Largest midpoint composition gradient from two opposed evaporation cells

Problem

An indium cell and a gallium cell deposit an In-Ga composition spread on a flat, stationary substrate. Both cell axes are normal to the substrate, which lies h = 200 mm above the cell mouths. The In cell sits below x = +s and the Ga cell below x = −s. Let c(x) be the In atomic fraction along the line joining these points. At the midpoint x = 0 we require c₀ = 0.3 and a total arrival flux J₀ = 1.0 × 10¹⁵ atoms/(cm² s).

Model each cell as a steady point source whose emission per solid angle is proportional to cosⁿθ, with θ measured from its axis and the same assumed exponent n = 2 for both. Atoms fly in straight lines and stay where they land. All results belong to this model.

(a) Derive the gradient dc/dx at the midpoint.
(b) Find the offset s that maximises it at fixed h and c₀, and the maximum.
(c) Find the emission rates needed at that offset.
(d) Find c at the substrate edges x = ±L, with L = 25 mm.

Solution

(a) The integral of cosⁿθ over the forward hemisphere is 2π/(n+1). A cell emitting Q atoms per second therefore sends (n+1)Q cosⁿθ/(2π) into unit solid angle. A substrate element dA at distance r subtends cosθ dA/r². For a cell below x = a, r² = h² + (x−a)² and cosθ = h/r, so the arrival flux is

J(x) = [(n+1)Q/(2πh²)] · [1 + (x−a)²/h²]^(−p), with p = (n+3)/2. (1)

Since c = J_In/(J_In + J_Ga), the ratio c/(1−c) equals J_In/J_Ga. At x = 0 the geometric factors of the two cells are equal, so Q_In/Q_Ga = c₀/(1−c₀) for any s. Hence

c/(1−c) = [c₀/(1−c₀)] · {[h² + (x+s)²]/[h² + (x−s)²]}^p. (2)

Take the logarithm and differentiate:

(dc/dx)/[c(1−c)] = (n+3) · {(x+s)/[h² + (x+s)²] − (x−s)/[h² + (x−s)²]}.

At x = 0 each cell contributes s/(h² + s²) to the braces, giving the midpoint gradient

G = 2c₀(1−c₀)(n+3)s/(h² + s²). (3)

G is positive: the In fraction rises towards the In cell.

(b) Rewrite (3) as

G = [c₀(1−c₀)(n+3)/h] · [1 − (s−h)²/(h² + s²)].

The subtracted term is zero at s = h and positive otherwise. The best offset is thus s = h = 200 mm, and

G_max = c₀(1−c₀)(n+3)/h = 0.3 × 0.7 × 5/(200 mm) = 0.00525 mm⁻¹,

or 0.525 percentage points of In per millimetre.

The midpoint gradient rises steeply with the offset, peaks at s = h and then falls slowly, as the curves of (3) show for h = 200 mm and c₀ = 0.3. Changing the exponent from the assumed n = 2 to 1 or 4 changes the height of the peak but not its position. The peak is broad: G stays at or above 4/5 of its maximum from s = h/2 to s = 2h.

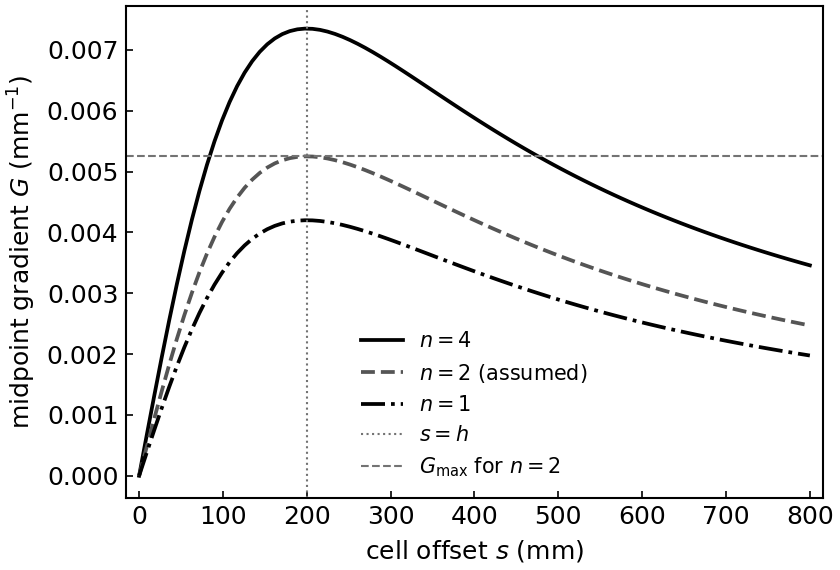

(c) At s = h and x = 0 the last factor in (1) is 2^(−p) = 0.177. Adding the two fluxes and solving for the total emission rate gives

Q_In + Q_Ga = 2πh²J₀ · 2^p/(n+1) = 4.74 × 10¹⁸ atoms/s.

The In cell supplies the fraction c₀ of this, so Q_In = 1.42 × 10¹⁸ atoms/s and Q_Ga = 3.32 × 10¹⁸ atoms/s.

(d) At s = h and x = +L, the factor {…}^p in (2) is K = 1.87; at x = −L it is 1/K. Solving (2) for c gives

c(+L) = c₀K/(1 − c₀ + c₀K) = 0.444,
c(−L) = c₀/[c₀ + (1−c₀)K] = 0.187.

The substrate spans 25.7 percentage points of In, less than the 26.2 points obtained by extending the midpoint gradient linearly as 2L·G_max.